On what is claimed. A replica bit line, discharged by K transistors in parallel, triggers the sense amplifier of a data bit line that is discharged by one transistor of the same kind. If the currents vary independently with relative spread r, then to leading order in r the trigger time has the relative spread r/√K, and the signal on the data line at the trigger has the relative spread r√(1 + 1/K).

On the word "spread". Write ⟨Y⟩ for the mean of a quantity Y over copies of the circuit and σ(Y) for its standard deviation. The relative spread of a positive Y is ρ(Y) = σ(Y)/⟨Y⟩, which is unchanged when Y is multiplied by a positive constant. Since σ(Y)² = ⟨Y²⟩ − ⟨Y⟩²,

1 + ρ(Y)² = ⟨Y²⟩/⟨Y⟩².   (1)

On the circuit. Four premises define it.

(a) Each line is one lumped, constant capacitance, precharged and then left floating. The data line has C_d. The replica has KC₁, which includes the drains of its K transistors and the input of its level detector.

(b) The K replica transistors and the accessed transistor switch on at t = 0. Each sinks a current that stays constant over the voltage drops considered, and no other current flows.

(c) The detector fires at the time T when the replica has fallen by V_r, and the data line is sampled at that instant. The signal S is the drop of the data line from its precharge level at T.

(d) The capacitances and V_r are the same in every copy of the circuit.

On "independent small spread". Number the replica transistors j = 1, …, K and label the accessed one j = a. Their currents are

I_j = I₀(1 + r x_j),   (2)

with two further premises.

(e) The K + 1 variables x_j are independent and share one distribution, with ⟨x⟩ = 0, ⟨x²⟩ = 1, ⟨x³⟩ = γ and ⟨x⁴⟩ = κ. Each current therefore has the mean I₀ and the relative spread r.

(f) The distribution is bounded, |x| ≤ B, and rB < 1, so that every current is positive.

"Small" refers to the limit r → 0 with K and the distribution of x held fixed. The symbol O(rⁿ) refers to the same limit.

On the K-scaled load. Parallel currents add, so by time t the replica has lost the charge (I₁ + … + I_K)t. The detector fires when this equals KC₁V_r. By (2) the summed current is KI₀(1 + u), where

u = (r/K)(x₁ + … + x_K)

is the average relative deviation of the replica currents. The factor K cancels between load and current:

T = T₀/(1 + u),   T₀ = C₁V_r/I₀.   (3)

Scaling the load with K thus keeps the nominal delay T₀ independent of K. Any other fixed load would multiply T by a constant and leave ρ(T) unchanged, so the reduction of the relative spread has to come from the average u.

On the origin of √K. The mean of u is zero. To find m_n = ⟨uⁿ⟩, multiply out the nth power of the sum. By independence, a product in which some index occurs just once contains the factor ⟨x⟩ = 0 and drops out. In the square, the K terms with equal indices survive, each with mean 1:

m₂ = (r/K)² K = r²/K.   (4)

In the cube, the K terms with three equal indices survive, each with mean γ. In the fourth power there are K terms with four equal indices, each with mean κ, and, for each of the K(K − 1)/2 choices of two different indices, six terms in which both occur twice, each with mean 1. Hence

m₃ = γr³/K²,   m₄ = [κ + 3(K − 1)]r⁴/K³.   (5)

On passing from current to time. The delay is a reciprocal of the random current, so (4) is not yet its variance. Multiplying through by 1 + u, or by its square, verifies the identities

1/(1 + u) = 1 − u + u² − u³ + u⁴ − u⁵/(1 + u),

1/(1 + u)² = 1 − 2u + 3u² − 4u³ + 5u⁴ − u⁵(6 + 5u)/(1 + u)².

Premise (f) gives |u| ≤ rB and 1 + u ≥ 1 − rB > 0, so both last terms are O(r⁵) uniformly in the x_j. If u had instead a density p(u) continuous and positive at u = −1, as a Gaussian has, the integral of p(u)/(1 + u)² would diverge there and T would have no finite variance. With the bound in force, averaging term by term gives

⟨T⟩/T₀ = 1 + m₂ − m₃ + m₄ + O(r⁵),   (6)

⟨T²⟩/T₀² = 1 + 3m₂ − 4m₃ + 5m₄ + O(r⁵).   (7)

By (4) and (6), the mean delay exceeds T₀ by the fraction r²/K in leading order.

On the spread of the delay. The square of (6) is 1 + 2m₂ − 2m₃ + 2m₄ + m₂² + O(r⁵). Subtracting it from (7) leaves

σ(T)²/T₀² = m₂ − 2m₃ + 3m₄ − m₂² + O(r⁵).

Division by ⟨T⟩²/T₀² = 1 + 2m₂ + O(r³) adds the term −2m₂², so that ρ(T)² = m₂ − 2m₃ + 3m₄ − 3m₂² + O(r⁵). Inserting (4) and (5),

ρ(T)² = r²/K − 2γr³/K² + [6/K² + 3(κ − 3)/K³]r⁴ + O(r⁵).   (8)

The square root is the first result:

ρ(T) = (r/√K)[1 + O(r)].   (9)

The shape of the distribution, through γ and κ, enters the corrections and is absent from the leading term. In leading order, halving ρ(T) at fixed C₁ and V_r takes four times as many transistors and four times the replica charge KC₁V_r.

On the signal. The accessed transistor removes the charge I_a T from the data line, so by (2) and (3)

S = I_a T/C_d = S₀(1 + r x_a)/(1 + u),   S₀ = V_r C₁/C_d.   (10)

The nominal signal S₀ is the detector level times a capacitance ratio, and I₀ has cancelled.

On adding the spreads in squares. For independent positive Y and Z, ⟨YZ⟩ = ⟨Y⟩⟨Z⟩ and ⟨Y²Z²⟩ = ⟨Y²⟩⟨Z²⟩. Equation (1) then gives

1 + ρ(YZ)² = [1 + ρ(Y)²][1 + ρ(Z)²].   (11)

The time T depends on x₁, …, x_K and the current I_a on x_a, so they are independent by (e). With ρ(I_a) = r, and without any expansion,

ρ(S)² = r² + ρ(T)² + r²ρ(T)².   (12)

By (8) the second term is r²/K + O(r³) and the third is O(r⁴). The square root is the second result:

ρ(S) = r√(1 + 1/K) [1 + O(r)].   (13)

Results (9) and (13) hold under premises (a) to (f). Under the root, the 1 belongs to the accessed transistor and the 1/K to the replica. Equation (12) shows that ρ(S) ≥ r for every K, so averaging in the replica cannot bring the signal spread below that of one cell current.

On columns that share the trigger. Let a second data line of capacitance C_d, with its own independent transistor, be sampled at the same T and give the signal S′. Then ⟨SS′⟩ = I₀²⟨T²⟩/C_d² and ⟨S⟩ = ⟨S′⟩ = I₀⟨T⟩/C_d, so the covariance is ⟨S⟩²ρ(T)². Dividing by the variance ⟨S⟩²ρ(S)² gives the correlation coefficient ρ(T)²/ρ(S)², which is 1/(K + 1) in leading order. Independent cells therefore give correlated signals.

On variation common to all cells. Multiply every current by one positive random factor G, independent of the x_j, with mean 1 and relative spread g. Then T becomes T/G and I_a becomes GI_a, so S is unchanged and (13) stands, while (8) and (9) describe the delay at fixed G. Sampling at the fixed time T₀ would instead give the signal S₀G(1 + r x_a), whose squared relative spread is r² + g² + r²g² by (11). This exceeds (12) by (1 + r²)[g² − ρ(T)²], with ρ(T) taken at fixed G. The replica thus gives a smaller relative signal spread than the fixed timer when g > ρ(T), and a larger one when g < ρ(T).

On the moments without a series. For y > 0, 1/y and 1/y² are the integrals of exp(−sy) and s exp(−sy) over s from 0 to ∞. Put y = 1 + u and exchange mean and integral, which is allowed because the integrands are positive:

⟨T⟩/T₀ = ∫₀^∞ L(s) ds,   ⟨T²⟩/T₀² = ∫₀^∞ s L(s) ds,   (14)

where L(s) = ⟨exp[−s(1 + u)]⟩. By independence, L(s) is exp(−s) times the Kth power of ⟨exp(−srx/K)⟩. For x uniform between −√3 and √3, which has unit variance, γ = 0 and κ = 9/5, this becomes

L(s) = exp(−s)[sinh(w)/w]^K,   w = (rs/K)√3.   (15)

On a ROM timing column. Take a model read-only memory whose timing column has K = 16 parallel replica transistors, and read a location at which a transistor is connected to the data line. The assumed parameters of the model are I₀ = 20 µA, r = 0.1 with the uniform distribution above, C_d = 100 fF, C₁ = 25 fF and V_r = 0.4 V. The currents are assumed constant for drops up to V_r.

The replica load is KC₁ = 400 fF. Equations (3) and (10) give T₀ = 500 ps and S₀ = 100 mV. The largest possible signal, S₀(1 + r√3)/(1 − r√3) = 142 mV, lies below V_r, so premise (b) is met on both lines.

The leading terms of (9) and (13) give

ρ(T) = 2.500 %,   σ(T) = 12.5 ps,

ρ(S) = 10.31 %,   σ(S) = 10.3 mV.

Numerical integration of (14) and (15), followed by (1) and (12), gives ρ(T) = 2.5045 % and ρ(S) = 10.312 %. These exceed the leading terms by 0.18 % and 0.040 % of their values. The series (8) through r⁴ gives ρ(T) = 2.5045 %.

A replica of one transistor with the load C₁ has the same T₀ and S₀, but in leading order σ(T) = 50 ps and σ(S) = 14.1 mV. In this order the 16 transistors of the model divide the timing spread by 4.0 and bring the signal spread to 3.1 % above the value rS₀ = 10 mV set by the accessed transistor.

How much is gained by adding still more replica transistors? The plot shows the leading terms (9) and (13) against K on logarithmic axes, at fixed r = 0.1, with the model column marked at K = 16. The timing spread keeps falling as 1/√K, whereas the signal spread levels off toward the 10 % of one cell current, so a larger replica sharpens the trigger time but does little more for the signal.

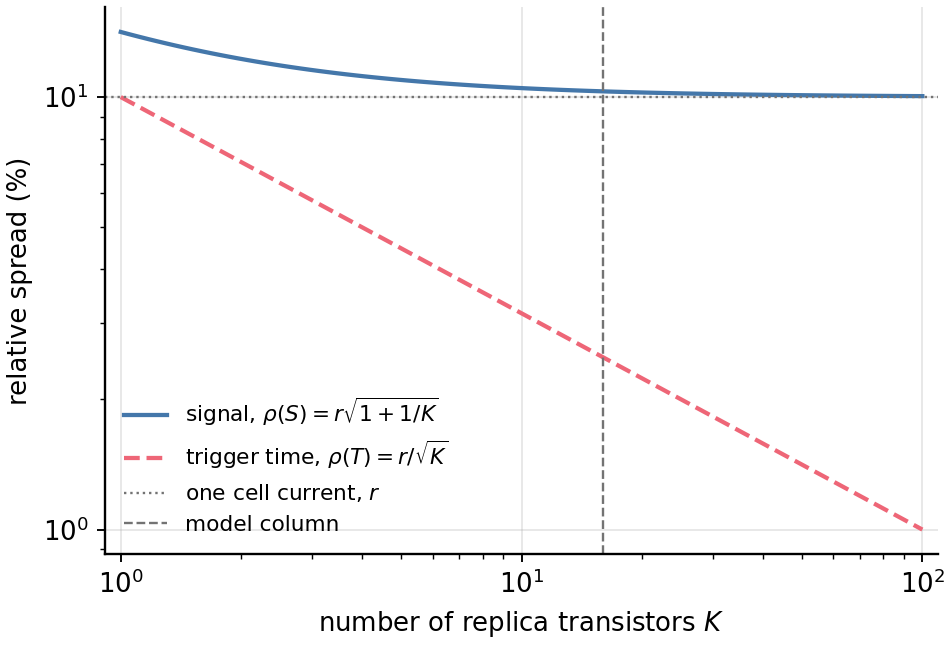

